Dear colleague,

When you stretch a gold film on polyimide and then release it, part of the film can yield in compression while the film as a whole is still in tension. Two kinds of grain are enough to show this, and their unloading curve follows from the loading curve by a doubling rule.

\section*{Premises}

The film is stretched equally in both in-plane directions. The polyimide imposes the same in-plane strain $e$ on every grain, measured from the stress-free film; tension is positive. Each grain runs through the film thickness, has no stress on planes parallel to the surface, and carries an equibiaxial stress $s_i$. The grains are elastic-perfectly plastic and rate-independent. Grain $i$ yields at $+y_i$ and at $-y_i$, and its plastic strain is also equibiaxial in the plane.

Let all grains have a $\langle 111\rangle$ axis along the film normal. They then share one biaxial modulus $M$. To find it, write $K=C_{11}+2C_{12}$ and let $e_z$ be the elastic strain along the normal. In the cubic axes each diagonal stress is $K(2e+e_z)/3$ and each off-diagonal stress is $2C_{44}(e_z-e)/3$. The normal stress is the diagonal stress plus twice the off-diagonal one. Setting it to zero gives
\begin{equation}
e_z=\frac{4C_{44}-2K}{K+4C_{44}}\,e .
\end{equation}
The in-plane stress is the diagonal stress minus the off-diagonal one, so
\begin{equation}
s=2C_{44}(e-e_z)=Me,\qquad
M=\frac{6C_{44}K}{K+4C_{44}} .
\label{eq:modulus}
\end{equation}
The compiled room-temperature values for gold (Blaschke), $C_{11}=192.44$ GPa, $C_{12}=162.98$ GPa and $C_{44}=42$ GPa, give $M=190$ GPa.

\section*{Two grains, solved}

Let soft grains fill a fraction $f$ of the film and yield at $y_1$; hard grains fill the rest and yield at $y_2>y_1$. I assume $f=0.40$, $y_1=100$ MPa and $y_2=400$ MPa. The stresses and strains below therefore belong to this model film, not to a measured gold film.

On first loading the film stress, averaged over the grains, is
\begin{equation}
F(e)=f\min(Me,y_1)+(1-f)\min(Me,y_2),\qquad e\ge 0 .
\label{eq:two}
\end{equation}
The soft grains yield at $e=0.0525$ \% and the hard ones at $e=0.210$ \%. Stretch the film to $e_r=0.3$ \%, where both have yielded. The film stress there is
\begin{equation}
s_r=fy_1+(1-f)y_2=280\ \mathrm{MPa}.
\end{equation}

Now release. Each grain unloads with slope $M$ until it reaches its compressive yield stress, and then stays there:
\begin{equation}
s_i=\max\left[y_i-M(e_r-e),\,-y_i\right],\qquad i=1,2 .
\label{eq:release}
\end{equation}
A soft grain must drop by $2y_1$ before it yields again. Until then both grains are elastic, so the film stress drops by the same amount. Reverse yield begins at
\begin{equation}
s_{\mathrm{rev}}=s_r-2y_1=80\ \mathrm{MPa},
\end{equation}
which is tensile. The soft grains are then in compression, and the hard grains hold the average above zero.

The release curve of the film bends while the film is still in tension, at the strain where the soft grains reach their compressive yield stress. The figure shows the film stress on first loading and on release, with the stress in each kind of grain on release, against the film strain $e$. The fixed values are $M=190$ GPa, $f=0.4$, $y_1=100$ MPa, $y_2=400$ MPa and $e_r=0.3$ \%.

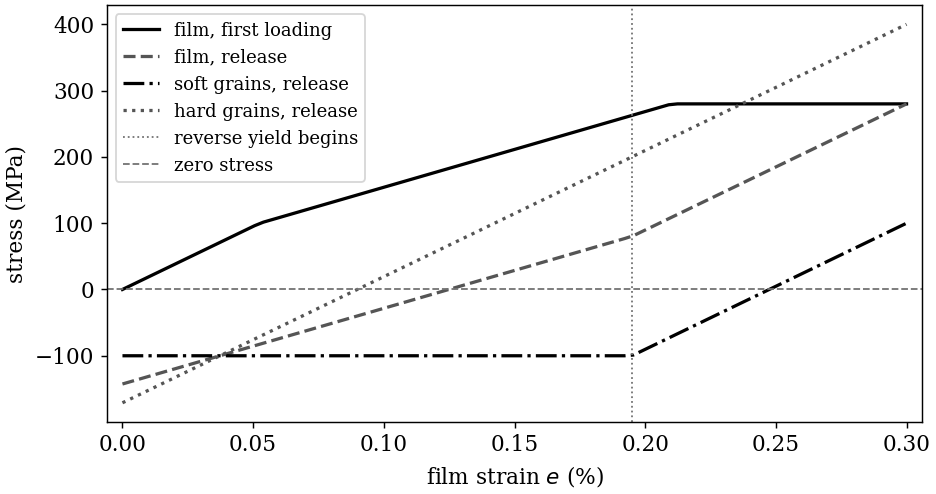

Film stress vanishes when the hard grains balance soft grains held at $-y_1$. The hard-grain stress is then $fy_1/(1-f)$, and equation (\ref{eq:release}) gives the strain
\begin{equation}
e_0=e_r-\frac{1}{M}\left(y_2-\frac{f}{1-f}\,y_1\right)
=0.125\ \% .
\label{eq:zero}
\end{equation}
A straight elastic line from the reversal point would reach zero stress at $e_r-s_r/M=0.153$ \%. It overestimates the strain at zero film stress by
\begin{equation}
\left(e_r-\frac{s_r}{M}\right)-e_0
=\frac{f}{1-f}\,\frac{s_r-2y_1}{M}
=0.0280\ \% .
\label{eq:offset}
\end{equation}

The table follows the release. Stresses are in MPa, and the last column is the first-loading function (\ref{eq:two}) taken at half the strain released.

\begin{center}
\begin{tabular}{lccccc}
\hline
Event & $e$ (\%) & $s_1$ & $s_2$ & Film & $F\left(\frac{e_r-e}{2}\right)$\\
\hline
Reversal & $0.3$ & $100$ & $400$ & $280$ & $0$\\
Soft grains yield & $0.195$ & $-100$ & $200$ & $80$ & $100$\\
Zero film stress & $0.125$ & $-100$ & $66.7$ & $0$ & $140$\\
Hard grains yield & $-0.120$ & $-100$ & $-400$ & $-280$ & $280$\\
\hline
\end{tabular}
\end{center}

In each row, the film stress equals $s_r$ minus twice the last column. That is the doubling rule.

\section*{Any number of grains}

Let grain class $i$ fill a fraction $w_i$, with $\sum_i w_i=1$, and define
\begin{equation}
F(x)=\sum_i w_i\min(Mx,y_i),\qquad x\ge 0 .
\end{equation}
First loading is $s=F(e)$, and $s_r=F(e_r)$. Write $\Delta=e_r-e$ for the strain released, with $0\le\Delta\le 2e_r$.

A grain that yielded during loading starts from $y_i$ and can drop by at most $2y_i$. Its stress is
\begin{equation}
s_i=y_i-\min(M\Delta,2y_i)=y_i-2\min\left(\frac{M\Delta}{2},y_i\right).
\end{equation}
A grain that did not yield has $Me_r<y_i$. Its stress $M(e_r-\Delta)$ stays between $-Me_r$ and $Me_r$, so it remains elastic. Since $M\Delta/2\le Me_r<y_i$, its stress can be written in the same form:
\begin{equation}
s_i=Me_r-2\min\left(\frac{M\Delta}{2},y_i\right).
\end{equation}
Weighting and adding all grains gives Masing's rule,
\begin{equation}
s=s_r-2F\left(\frac{e_r-e}{2}\right),\qquad -e_r\le e\le e_r .
\label{eq:masing}
\end{equation}
At $e=-e_r$ it gives $s=-s_r$. If you compress further, every grain has the stress it would have had on first loading in compression, and the curve continues as $s=-F(-e)$.

Let $y_{\min}$ be the lowest yield stress, and suppose that $Me_r\ge y_{\min}$. The first reverse yield comes at $\Delta=2y_{\min}/M$, where $F(\Delta/2)=y_{\min}$. Hence
\begin{equation}
s_{\mathrm{rev}}=s_r-2y_{\min},
\end{equation}
and reverse yield starts in tension if and only if $s_r>2y_{\min}$. This inequality already ensures that the weakest grains yielded on loading, because $s_r\le Me_r$.

It also shows why two classes are the smallest model. With a single yield stress, $s_r\le y_{\min}$, and the inequality cannot hold. With two classes and $Me_r\ge y_1$, the film stress at reversal is $fy_1+(1-f)\min(Me_r,y_2)$, so the condition becomes
\begin{equation}
\min(Me_r,y_2)>\frac{2-f}{1-f}\,y_1 .
\label{eq:threshold}
\end{equation}
The hard grains must be strong enough, and the stretch must be large enough. For the assumed grains, the stretch must exceed $0.140$ \%. The hard grains need not have yielded.

\section*{What to do with your curves}

Convert your data to film stress against film strain, starting from a stress-free film. Then read equation (\ref{eq:masing}) backwards:
\begin{equation}
F(x)=\frac{s_r-s(e_r-2x)}{2},\qquad 0\le x\le e_r .
\end{equation}
Halve the stress drop and the strain released, and plot one against the other. Under the premises above, the result falls on your first-loading curve. If it does not, at least one premise fails for your film. If the premises hold and the weakest grains yielded on loading, the first departure of the release curve from slope $M$ gives the weakest yield stress as $y_{\min}=(s_r-s_{\mathrm{rev}})/2$.